# Solution key: square-root law at a Rayleigh–Wood threshold

**Question.** A plane wave of vacuum wavelength $\lambda$ falls at fixed angle $\theta$ on a grating of period $d$. Diffraction order $m\ge 1$ changes from evanescent to propagating as $\lambda$ decreases through $\lambda_R$. Find the leading behaviour of the specular efficiency $R$ and of the efficiency $\eta_m$ of the new order near $\lambda_R$. Apply the result to a model EUV mask grating.

## Premises and conventions

The time factor is $e^{-i\omega t}$, and $k=2\pi/\lambda$, $s=\sin\theta$. The electric field points along the grooves, $E=E_y(x,z)$. The materials are linear and non-magnetic. Vacuum fills $z>0$, and the wave arrives from there.

For order $n$ the wavevector components along $x$ and $z$ are $k a_n$ and $k b_n$, with
$$a_n=s+\frac{n\lambda}{d},\qquad b_n=\sqrt{1-a_n^2}. \tag{1}$$
The root is positive for a propagating order and positive imaginary for an evanescent one. Thus $b_0=\cos\theta>0$ is constant during the scan.

The following premises are used.

- **P1.** A finite set of orders, containing $0$ and $m$, is retained.
- **P2.** The structure occupies $-H<z<0$ on a homogeneous substrate. All permittivities are analytic in $\lambda$ near $\lambda_R$, and piecewise continuous in $z$. No retained order has zero normal wavevector in the substrate at $\lambda_R$.
- **P3.** In the vacuum, $b_m$ is the one retained normal wavevector that vanishes at $\lambda_R$.
- **P4.** The two matrices inverted below, $F(0)$ and $A$, are invertible at $\lambda_R$. For $A$ this means that no resonance pole lies at the threshold.

## (a) The structure as an analytic admittance matrix [4 marks]

Write $E=\sum_n e_n(z)\,e^{ika_nx}$. Inside the structure the wave equation gives
$$e_n''=k^2a_n^2e_n-k^2\sum_l\varepsilon_{n-l}(z)\,e_l , \tag{2}$$
where $\varepsilon_n$ are the Fourier coefficients of the permittivity. In the substrate, of permittivity $\varepsilon_s$, each order varies as $e^{-i\gamma_n(z+H)}$ with $\gamma_n^2=k^2(\varepsilon_s-a_n^2)$, on the branch that travels or decays downwards.

Let $F(z)$ be the matrix solution of (2) with $F(-H)=1$ and $F'(-H)=-i\,\mathrm{diag}(\gamma_n)$. Each field without a wave coming up from the substrate is $F(z)$ times a constant vector. Since $\gamma_n(\lambda_R)\neq0$, the initial values are analytic in $\lambda$. The coefficients of (2) are analytic as well. Solutions of a linear differential equation inherit analyticity in a parameter from its coefficients and initial values, so $F(0)$ and $F'(0)$ are analytic. At the surface, therefore,
$$e'(0)=k\,y\,e(0),\qquad y(\lambda)=\frac1k F'(0)F(0)^{-1}, \tag{3}$$
and $y$ is analytic near $\lambda_R$ by P4.

## (b) Matching to the vacuum [3 marks]

Above the surface,
$$E=e^{ik(a_0x-b_0z)}+\sum_n r_n\,e^{ik(a_nx+b_nz)} .$$
Both $E_y$ and $\partial_zE_y$ are continuous at $z=0$, the second because $H_x$ is continuous. Let $t_n=\delta_{n0}+r_n$ be the total surface amplitude. The derivative of order $n$ at the surface is $ik(b_nr_n-b_0\delta_{n0})=ik(b_nt_n-2b_0\delta_{n0})$. Equation (3) then gives
$$\left(i\,\mathrm{diag}(b_n)-y\right)t=2ib_0\,\hat e_0 , \tag{4}$$
where $\hat e_n$ is the unit vector of order $n$.

## (c) Isolating the emerging order [5 marks]

Put $u=b_m$. Let $A(\lambda)$ be the matrix in (4) with $b_m$ replaced by zero, and let $G=A^{-1}$. By P3 all remaining $b_n$ are non-zero at $\lambda_R$, hence analytic there. With (a) and P4, $G(\lambda)$ is analytic near $\lambda_R$. Equation (4) reads
$$At+iu\,t_m\hat e_m=2ib_0\hat e_0
\quad\Rightarrow\quad
t=2ib_0\,G\hat e_0-iu\,t_m\,G\hat e_m .$$
Component $m$ of this equation fixes $t_m=r_m$:
$$r_m=\frac{2ib_0\,G_{m0}}{1+iuG_{mm}} . \tag{5}$$
Inserting it into component $0$, with $r_0=t_0-1$, gives
$$r_0=-1+2ib_0G_{00}+\frac{2b_0u\,G_{0m}G_{m0}}{1+iuG_{mm}} . \tag{6}$$

The denominators tend to 1 as $u\to0$. Near the threshold $a_m$ is positive, so (1) gives $\lambda=(d/m)(\sqrt{1-u^2}-s)$, which is analytic in $u$. Both amplitudes are therefore analytic in $u$ near $u=0$. The normal wavevector $ku$ is an analytic function of $u$ with non-zero slope at $u=0$, so the amplitudes are analytic in $ku$ too.

## (d) From normal wavevector to wavelength [3 marks]

The threshold condition $a_m=1$ gives
$$\lambda_R=\frac{d(1-s)}{m}. \tag{7}$$
With $D=m(\lambda_R-\lambda)/d$ one has $a_m=1-D$, and so
$$u^2=1-(1-D)^2=2D\left(1-\tfrac12D\right). \tag{8}$$
Define $\xi=\sqrt{2m|\lambda-\lambda_R|/d}$. To leading order, $u=\xi$ for $\lambda<\lambda_R$ and $u=i\xi$ for $\lambda>\lambda_R$. The relative correction is of order $\xi^2$.

## (e) The efficiencies [5 marks]

The change of $G$ from its threshold value is of order $\lambda-\lambda_R$, hence of order $u^2$. With $G$ taken at $\lambda_R$, (6) becomes
$$r_0=\rho+Cu+O(u^2),\qquad \rho=-1+2ib_0G_{00},\qquad C=2b_0G_{0m}G_{m0}. \tag{9}$$
Thus $R=|r_0|^2=|\rho|^2+2\,\mathrm{Re}(\rho^*Cu)+O(\xi^2)$. With $R_R=|\rho|^2$ and the two values of $u$ from (d),
$$\boxed{R=R_R+c_\mp\sqrt{|\lambda-\lambda_R|}+O(|\lambda-\lambda_R|)}$$
$$c_-=2\sqrt{\frac{2m}{d}}\,\mathrm{Re}(\rho^*C)\quad(\lambda<\lambda_R),\qquad
c_+=-2\sqrt{\frac{2m}{d}}\,\mathrm{Im}(\rho^*C)\quad(\lambda>\lambda_R). \tag{10}$$

The two coefficients are equal if and only if $\mathrm{Re}(\rho^*C)=-\mathrm{Im}(\rho^*C)$. Otherwise they differ. Where a coefficient is non-zero, $|dR/d\lambda|$ grows without bound as $\lambda_R$ is approached from that side.

The power carried away from the surface by a propagating order is proportional to $b_n|r_n|^2$, and the incident power to $b_0$. For $\lambda<\lambda_R$, (5) gives
$$\boxed{\eta_m=\frac{u}{b_0}|r_m|^2=c_\eta\sqrt{\lambda_R-\lambda}+O(\lambda_R-\lambda)},\qquad
c_\eta=4b_0|G_{m0}|^2\sqrt{\frac{2m}{d}} . \tag{11}$$
For $\lambda>\lambda_R$ the order is evanescent and carries no power away, so $\eta_m=0$.

## (f) Check by energy conservation [2 marks]

Suppose that $y$ is Hermitian (no loss) and that $0$ and $m$ are the only orders that can propagate near $\lambda_R$. Multiply (4) from the left by $t^\dagger$ and take the imaginary part. The term $t^\dagger yt$ is real and drops out:
$$\sum_n\mathrm{Re}(b_n)|t_n|^2=2b_0\,\mathrm{Re}\,t_0 .$$
Since $|t_0|^2-2\,\mathrm{Re}\,t_0=|r_0|^2-1$, this is $R+\eta_m=1$. Above $\lambda_R$ it forces $R=1$, hence $c_+=0$. Below $\lambda_R$ it forces $c_-=-c_\eta$. In this lossless case the specular beam supplies all the power of the new order.

## (g) Illustration: EUV mask grating [3 marks]

Take $d=$ 20 nm, $m=1$ and $\lambda_R=$ 13.5 nm. Equation (7) fixes $s=$ 0.325, that is, $\theta=$ 18.97 degrees.

The patterned mirror is represented by a model surface with assumed, wavelength-independent admittance
$$y(x)=y_a-iy_b+2y_1\cos(2\pi x/d),$$
where $y_a=$ 0.8, $y_b=$ 0.2 and $y_1=$ 0.4 are assumed parameters. This replaces the matrix constructed in (a). Its diagonal elements are $y_a-iy_b$, and neighbouring orders are coupled by $y_1$. Orders $-2$ to $2$ are retained. All results below belong to this model.

**Premises.** At $\lambda_R$ the values of $a_n$ for $n=-2,-1,0,1,2$ are −1.025, −0.350, 0.325, 1 and 1.675. Only $n=1$ has modulus 1, so P3 holds. Order $-2$ has its own threshold at 13.25 nm, outside the interval used below.

The matrix $A$ is invertible. If $At=0$, the imaginary part of $t^\dagger At$ would give
$$\sum_{n\ne1}\mathrm{Re}(b_n)|t_n|^2+y_b\sum_n|t_n|^2=0,$$
which requires $t=0$ because $y_b>0$.

**Coefficients.** Inverting the five-by-five matrix $A$ at $\lambda_R$ and using (9) to (11) gives:

| Quantity | Value |
|---|---|
| $R_R$ | 0.314 |
| $c_-$ | −0.0577 nm$^{-1/2}$ |
| $c_+$ | 0.0743 nm$^{-1/2}$ |
| $c_\eta$ | 0.168 nm$^{-1/2}$ |

**Scan.** At an offset of 0.01 nm from the threshold, the leading terms are compared with a direct solution of (4) at the shifted wavelength:

| Quantity | Square-root term | Direct solution |
|---|---|---|
| $R-R_R$ at $\lambda_R-\delta$ | −0.00577 | −0.00533 |
| $R-R_R$ at $\lambda_R+\delta$ | 0.00743 | 0.00713 |
| $\eta_1$ at $\lambda_R-\delta$ | 0.0168 | 0.0162 |

Here $\delta$ is the stated offset. Since $c_-<0<c_+$, the model's specular efficiency rises with wavelength through $\lambda_R$, with a vertical tangent there. On the short-wavelength side, order 1 appears with efficiency proportional to $\sqrt{\lambda_R-\lambda}$ to leading order.

The scan of the specular efficiency through the threshold is plotted from the direct solution of (4) and from the square-root law (10), with $d=$ 20 nm, $\theta=$ 18.97 degrees, $y_a=$ 0.8, $y_b=$ 0.2 and $y_1=$ 0.4 held fixed. Both curves rise steeply through $\lambda_R$, where they coincide, and they separate gradually away from it.

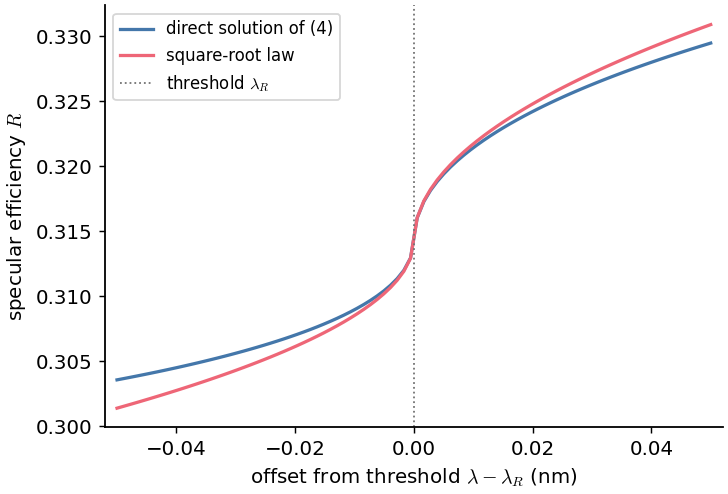

